\section*{A two-electron ion recovered from its $r_{12}$ matrix elements}

\subsection*{Model and data}

I have four numbers that describe an explicitly correlated wave function of a two-electron ion, and I want the nuclear charge, the orbital exponent and the correlation amplitude behind them. I use atomic units (energies in hartree, lengths in bohr) and the nonrelativistic Hamiltonian for a fixed point nucleus,
\begin{equation}
H=h_1+h_2+g_{12},\qquad h_i=-\tfrac12\nabla_i^2-\frac{Z}{r_i},\qquad g_{12}=\frac1{r_{12}} .
\end{equation}
The state is a singlet, and I drop its normalised spin factor. The reference function is the $1s^2$ product
\begin{equation}
\Phi=\phi(r_1)\phi(r_2),\qquad \phi(r)=\sqrt{\zeta^3/\pi}\;e^{-\zeta r},\qquad \zeta>0 .
\end{equation}
I write $\rho=\phi^2$, and angle brackets around an operator mean its expectation value in $\Phi$. With $O_i$ the projector of electron $i$ onto $\phi$, the correlated function is
\begin{equation}
\Psi=\Phi+c\,Q\,r_{12}\Phi,\qquad Q=(1-O_1)(1-O_2),
\label{eq:ansatz}
\end{equation}
with real $c$. The three unknowns are $Z$, $\zeta$ and $c$; the last two are inverse lengths.

The data below were made for this exercise from the model and rounded to five decimals.

\begin{center}
\begin{tabular}{llr}
\hline
quantity & definition & value\\
\hline
reference energy & $E_0=\langle H\rangle$ & $-7.22266$\\
projected energy shift & $\Delta=\langle\Phi|H|\Psi\rangle-E_0$ & $-0.07451$\\
norm excess & $w=\langle\Psi|\Psi\rangle-1$ & $0.01380$\\
Coulomb integral & $J=\langle g_{12}\rangle$ & $1.67969$\\
\hline
\end{tabular}
\end{center}

Each entry therefore has an error of at most $\epsilon=0.000005$ in magnitude. I will invert the first three and hold $J$ back as a test.

\subsection*{Reducing the data to integrals}

The kinetic energy of one electron in $\phi$ is $\zeta^2/2$ and its mean inverse radius is $\zeta$, so
\begin{equation}
E_0=\zeta^2-2Z\zeta+J .
\label{eq:E0}
\end{equation}
The $O_i$ are commuting orthogonal projectors. Hence $Q$ is Hermitian and idempotent, and $Q\Phi=0$. In $h_1\Phi$ electron 2 still occupies $\phi$, so the factor $1-O_2$ annihilates this function; in the same way $1-O_1$ annihilates $h_2\Phi$. The one-electron operators thus drop out of $\Delta$, whether or not $\phi$ is an eigenfunction of $h_i$, and I am left with
\begin{equation}
\Delta=cV,\quad V=\langle r_{12}Qg_{12}\rangle,\qquad
w=c^2X,\quad X=\langle r_{12}Qr_{12}\rangle .
\label{eq:VX}
\end{equation}
The order of $r_{12}$ and $g_{12}$ in $V$ is immaterial because all functions are real.

To expand $Q$ I need the action of one projector. I define the Coulomb potential and the $r_{12}$ potential of the orbital density,
\begin{equation}
W(r)=\int\frac{\rho(r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad
U(r)=\int\rho(r')\,|\mathbf r-\mathbf r'|\,d^3r' .
\end{equation}
Then $O_1g_{12}\Phi=W(r_2)\Phi$ and $O_1r_{12}\Phi=U(r_2)\Phi$. The integration variable inside the projector acts as a third electron:
\begin{equation}
\begin{split}
T\equiv\langle r_{12}O_1g_{12}\rangle
&=\iiint\rho(r_1)\rho(r_2)\rho(r_3)\,\frac{r_{12}}{r_{23}}\,d^3r_1\,d^3r_2\,d^3r_3\\
&=\int\rho\,U\,W\,d^3r .
\end{split}
\label{eq:chain}
\end{equation}
This is a chain integral. Electrons 1 and 3 are each linked to electron 2 and not to each other, which is why they integrate separately into potentials. The norm contains a second chain integral,
\begin{equation}
S\equiv\langle r_{12}O_1r_{12}\rangle=\int\rho\,U^2\,d^3r .
\end{equation}
By the symmetry of $\Phi$ the terms with $O_2$ equal those with $O_1$, and $O_1O_2=|\Phi\rangle\langle\Phi|$. With $R=\langle r_{12}\rangle$ and $r_{12}g_{12}=1$ this gives
\begin{equation}
V=1-2T+RJ,\qquad X=\langle r_{12}^2\rangle-2S+R^2 .
\label{eq:expand}
\end{equation}

\subsection*{The two potentials}

The density is spherical, so I average over the angle between $\mathbf r$ and $\mathbf r'$ first. If $r_>$ and $r_<$ are the larger and the smaller radius, the average of the inverse distance is $1/r_>$ by Newton's shell theorem. The average of the distance is
\begin{equation}
\frac12\int_{-1}^{1}\sqrt{r^2+r'^2-2rr'\mu}\;d\mu
=\frac{(r+r')^3-|r-r'|^3}{6rr'}=r_>+\frac{r_<^2}{3r_>} .
\end{equation}
In the scaled radius $t=\zeta r$ the normalised radial distribution is $p(t)=4t^2e^{-2t}$. Integration by parts gives the four partial moments that I need:
\begin{align}
m_0&=\int_0^t p(s)\,ds=1-e^{-2t}(1+2t+2t^2),\\
m_2&=\int_0^t s^2p(s)\,ds=3-e^{-2t}(3+6t+6t^2+4t^3+2t^4),\\
n_{-1}&=\int_t^\infty \frac{p(s)}{s}\,ds=e^{-2t}(1+2t),\\
n_1&=\int_t^\infty s\,p(s)\,ds=e^{-2t}\left(\tfrac32+3t+3t^2+2t^3\right).
\end{align}
The potentials are $W=\zeta\,(m_0/t+n_{-1})$ and $\zeta U=t\,m_0+m_2/(3t)+n_1+t^2n_{-1}/3$. In the second combination the terms in $t$, $t^2$ and $t^3$ that multiply the exponential cancel, and I obtain
\begin{align}
W(r)&=\frac1r-e^{-2\zeta r}\left(\zeta+\frac1r\right),\\
U(r)&=r+\frac1{\zeta^2r}-e^{-2\zeta r}\left(\frac1{2\zeta}+\frac1{\zeta^2r}\right).
\end{align}
For the remaining integrations I write $W=\zeta A(t)/t$ and $U=B(t)/(\zeta t)$, with
\begin{equation}
A=1-e^{-2t}(1+t),\qquad B=1+t^2-e^{-2t}\left(1+\frac t2\right).
\end{equation}

\subsection*{The chain integrals in closed form}

In the product $UW$ the factors of $\zeta$ cancel, and the factor $1/t^2$ cancels against the $t^2$ in $p$. Equation~\eqref{eq:chain} becomes $T=4\int_0^\infty e^{-2t}AB\,dt$. Sorting by exponentials,
\begin{equation}
\begin{split}
T=4\int_0^\infty\Big[&e^{-2t}(1+t^2)-e^{-4t}\left(2+\tfrac32t+t^2+t^3\right)\\
&+e^{-6t}\left(1+\tfrac32t+\tfrac12t^2\right)\Big]dt .
\end{split}
\end{equation}
With $\int_0^\infty t^ne^{-\lambda t}dt=n!/\lambda^{n+1}$ I find, for any $\zeta>0$,
\begin{equation}
T=4\left(\frac34-\frac{83}{128}+\frac{23}{108}\right)=\frac{1087}{864}=1.258102 .
\label{eq:T}
\end{equation}
The same rule applied to the three exponentials in $e^{-2t}B^2$ gives
\begin{equation}
\tilde S\equiv\zeta^2S=4\int_0^\infty e^{-2t}B^2\,dt
=4\left(\frac74-\frac{83}{128}+\frac{85}{432}\right)=\frac{4487}{864} .
\end{equation}
The two-electron integrals are
\begin{equation}
J=4\zeta\int_0^\infty te^{-2t}A\,dt=\frac{5\zeta}{8},\qquad
R=\frac4\zeta\int_0^\infty te^{-2t}B\,dt=\frac{35}{16\zeta},
\end{equation}
and $\langle r_{12}^2\rangle=2\langle r_1^2\rangle=6/\zeta^2$, because $\mathbf r_1\cdot\mathbf r_2$ averages to zero. Substitution in Eq.~\eqref{eq:expand} defines two positive constants $v$ and $x$:
\begin{align}
V&=1-\frac{1087}{432}+\frac{175}{128}=-\frac{515}{3456}\equiv-v=-0.149016,
\label{eq:v}\\
\zeta^2X&=6-\frac{4487}{432}+\frac{1225}{256}=\frac{2755}{6912}\equiv x=0.398582 .
\label{eq:x}
\end{align}

\subsection*{Inversion}

Equations~\eqref{eq:E0} and \eqref{eq:VX} now read
\begin{equation}
\Delta=-vc,\qquad w=\frac{xc^2}{\zeta^2},\qquad E_0=\zeta^2-2Z\zeta+\frac58\zeta .
\label{eq:forward}
\end{equation}
Because $T$ and $RJ$ are independent of $\zeta$, this system is triangular. The shift fixes $c$, the norm then fixes $\zeta$, and the reference energy then fixes $Z$. For $\Delta\ne0$, $w>0$ and $\zeta>0$ the solution is unique:
\begin{equation}
c=-\frac{\Delta}{v},\qquad
\zeta=\frac{|\Delta|}{v}\sqrt{\frac xw},\qquad
Z=\frac\zeta2+\frac5{16}-\frac{E_0}{2\zeta} .
\label{eq:inverse}
\end{equation}
Treating $Z$ as a continuous parameter, I get
\begin{equation}
c=0.500013,\qquad \zeta=2.68720,\qquad Z=3.0000007 .
\end{equation}

\subsection*{How the rounding errors carry through}

Differentiating Eq.~\eqref{eq:inverse} gives, to first order in the data errors,
\begin{align}
\frac{\delta c}{c}&=\frac{\delta\Delta}{\Delta},\qquad
\frac{\delta\zeta}{\zeta}=\frac{\delta\Delta}{\Delta}-\frac{\delta w}{2w},
\label{eq:lin}\\
\delta Z&=-\frac{\delta E_0}{2\zeta}+\frac12\left(1+\frac{E_0}{\zeta^2}\right)\delta\zeta .
\label{eq:linZ}
\end{align}
For the worst case I give each error the magnitude $\epsilon$ and the unfavourable sign. The first-order bounds on $|\delta c|$ and $|\delta\zeta|$ are
\begin{equation}
b_c=\frac\epsilon v=0.000034,\qquad
b_\zeta=\zeta\epsilon\left(\frac1{|\Delta|}+\frac1{2w}\right)=0.00067 .
\end{equation}
The norm excess supplies $73$ per cent of $b_\zeta$, so an extra decimal in $w$ would narrow the exponent more than an extra decimal in $\Delta$.

For a statistical estimate I take the errors to be independent and uniform on $[-\epsilon,\epsilon]$, each with variance $\epsilon^2/3$. Equation~\eqref{eq:lin} then gives the standard deviations
\begin{equation}
\sigma_c=\frac{\epsilon}{\sqrt3\,v}=0.000019,\qquad
\sigma_\zeta=\frac{\zeta\epsilon}{\sqrt3}\sqrt{\frac1{\Delta^2}+\frac1{4w^2}}=0.00030 .
\end{equation}
The two estimates share the error of $\Delta$. Their covariance is $c\zeta\epsilon^2/(3\Delta^2)$, and for $c>0$ their correlation coefficient is
\begin{equation}
\left(1+\frac{\Delta^2}{4w^2}\right)^{-1/2}=0.35 .
\end{equation}

I can also bound the parameters without linearising. Both $c$ and $\zeta$ increase with $|\Delta|$, and $\zeta$ decreases with $w$, so their extremes lie at corners of the box of admissible data:
\begin{equation}
0.499979\le c\le0.500046,\qquad
\zeta_-=2.68654\le\zeta\le\zeta_+=2.68787 .
\label{eq:box}
\end{equation}

The charge needs this finite treatment. The coefficient of $\delta\zeta$ in Eq.~\eqref{eq:linZ} is $-0.00011$ at the fitted point and changes sign between $\zeta_-$ and $\zeta_+$. With $\kappa=\sqrt{-E_0}$ I complete the square in Eq.~\eqref{eq:inverse}:
\begin{equation}
Z=\frac5{16}+\kappa+\frac{(\zeta-\kappa)^2}{2\zeta} .
\label{eq:square}
\end{equation}
Let $\kappa_\pm=\sqrt{-E_0\pm\epsilon}$, and let $d$ be the larger of $\kappa_+-\zeta_-$ and $\zeta_+-\kappa_-$. The last term of Eq.~\eqref{eq:square} lies between zero and $d^2/(2\zeta_-)$, so
\begin{equation}
\frac5{16}+\kappa_-\le Z\le\frac5{16}+\kappa_++\frac{d^2}{2\zeta_-},
\end{equation}
which is $2.9999998\le Z\le3.0000018$. This interval contains one integer, $Z=3$, and the ion is Li$^+$.

The insensitivity of $Z$ to $\zeta$ has a converse. At fixed $Z$ the reference energy is
\begin{equation}
E_0=-\zeta_*^2+(\zeta-\zeta_*)^2,\qquad \zeta_*=Z-\frac5{16},
\end{equation}
with its minimum at $\zeta_*=43/16$ for Li$^+$. Near that minimum an energy error enters the exponent through a square root. The tabulated $E_0$ lies $0.0000038$ hartree below the minimum, within its rounding error, so taken literally it has no real solution for $\zeta$ at $Z=3$. With the rounding allowed for, it gives
\begin{equation}
|\zeta-\zeta_*|\le\sqrt{E_0+\epsilon+\zeta_*^2}=0.0011,
\end{equation}
a wider range than the one I obtained from $\Delta$ and $w$.

The plot below shows the deviation of the charge in Eq.~\eqref{eq:square} from $Z=3$ as a function of $\zeta$, with $E_0$ held at its tabulated value of $-7.22266$ hartree and at the two ends of its rounding interval. Each curve has a flat minimum between $\zeta_-$ and $\zeta_+$, so the range of $Z$ comes almost entirely from the rounding of $E_0$. Of the three curves only the one for $E_0+\epsilon$ reaches $Z=3$, and its crossings at $\zeta_*\pm0.0011$ enclose the interval from $\zeta_-$ to $\zeta_+$.

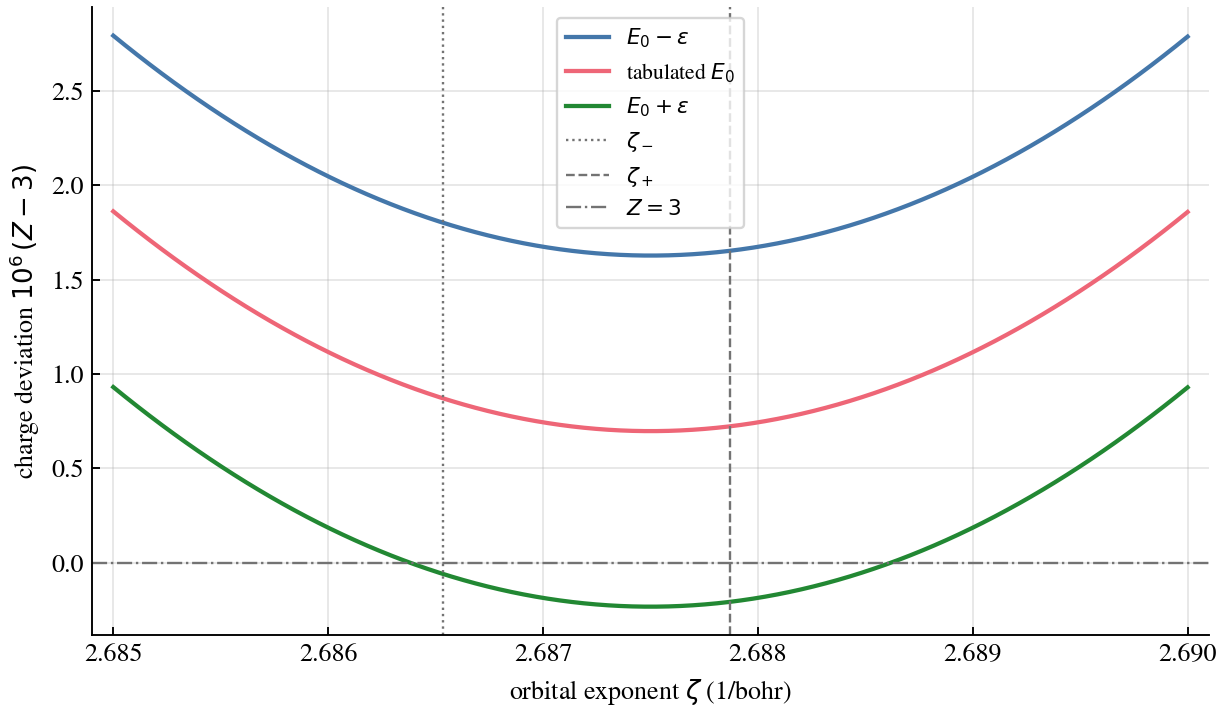

\subsection*{The datum held back}

The fitted exponent predicts $J=5\zeta/8=1.67950$, with a first-order bound $5b_\zeta/8=0.00042$. The tabulated value differs from this by $0.00019$ and passes the test.

I can turn the test into a determination of the chain integral. I now treat $T$ as unknown, keep $x$ and $RJ=175/128$, and take $c>0$. The Coulomb integral gives $\zeta=8J/5$, the norm gives $c=\zeta\sqrt{w/x}$, and the shift gives $V$. From Eq.~\eqref{eq:expand},
\begin{equation}
V_{\rm d}=\frac{5\Delta}{8J}\sqrt{\frac xw},\qquad
T_{\rm d}=\frac12\left(\frac{303}{128}-V_{\rm d}\right)=1.258094,
\end{equation}
where the subscript marks values drawn from the data. The first-order error is
\begin{equation}
\delta T_{\rm d}=-\frac{V_{\rm d}}2\left(\frac{\delta\Delta}{\Delta}-\frac{\delta J}{J}-\frac{\delta w}{2w}\right),
\end{equation}
at most $0.000019$ in magnitude. The closed form in Eq.~\eqref{eq:T} differs from $T_{\rm d}$ by $0.000008$, inside this bound.

\subsection*{Errors in the chain integrals}

An error in $T$ or $\tilde S$ biases the inversion even if the data have none. Equation~\eqref{eq:expand} gives $\delta v=2\,\delta T$ and $\delta x=-2\,\delta\tilde S$, so at fixed data and to first order
\begin{equation}
\frac{\delta c}{c}=-\frac{2\,\delta T}{v}=-\frac{8696}{515}\,\frac{\delta T}{T},\qquad
\frac{\delta\zeta}{\zeta}=-\frac{2\,\delta T}{v}-\frac{\delta\tilde S}{x} .
\end{equation}
The cancellation among the three terms of Eq.~\eqref{eq:v} thus magnifies a relative error in $T$ by a factor of $16.9$ in $c$. To keep this bias below $b_c$, I need $|\delta T|<\epsilon/(2|c|)=0.000005$.

For a finite error, I insert a resolution of the identity for electron 2 next to $O_1$ and truncate it to the single function $\phi$. This replaces $O_1$ by $O_1O_2$, hence $T$ by $RJ$ and $S$ by $R^2$, and the constants become $v'=47/128$ and $x'=311/256$. With them Eq.~\eqref{eq:inverse} returns $c=0.2029$, $\zeta=1.9039$ and $Z=3.161$. The predicted Coulomb integral is then $1.1899$, which misses the datum by $0.4897$ against a rounding bound of $0.0003$. The data reject this truncation.

\subsection*{Recovered parameters}

With the closed-form integrals all four data are consistent, so I use $J$ to sharpen the exponent to $\zeta=8J/5=2.687504$, with an error of at most $8\epsilon/5=0.000008$. This range contains $43/16$, and the range of $c$ in Eq.~\eqref{eq:box} contains $1/2$. Putting
\begin{equation}
Z=3,\qquad \zeta=\frac{43}{16},\qquad c=\frac12
\end{equation}
into Eq.~\eqref{eq:forward} and $J=5\zeta/8$ gives $E_0=-7.2226562$, $\Delta=-0.0745081$, $w=0.0137962$ and $J=1.6796875$, each of which rounds to its tabulated value. Within the form of Eq.~\eqref{eq:ansatz} and the bounds derived above, the data describe Li$^+$ with the exponent that minimises the reference energy and a correlation amplitude of one half.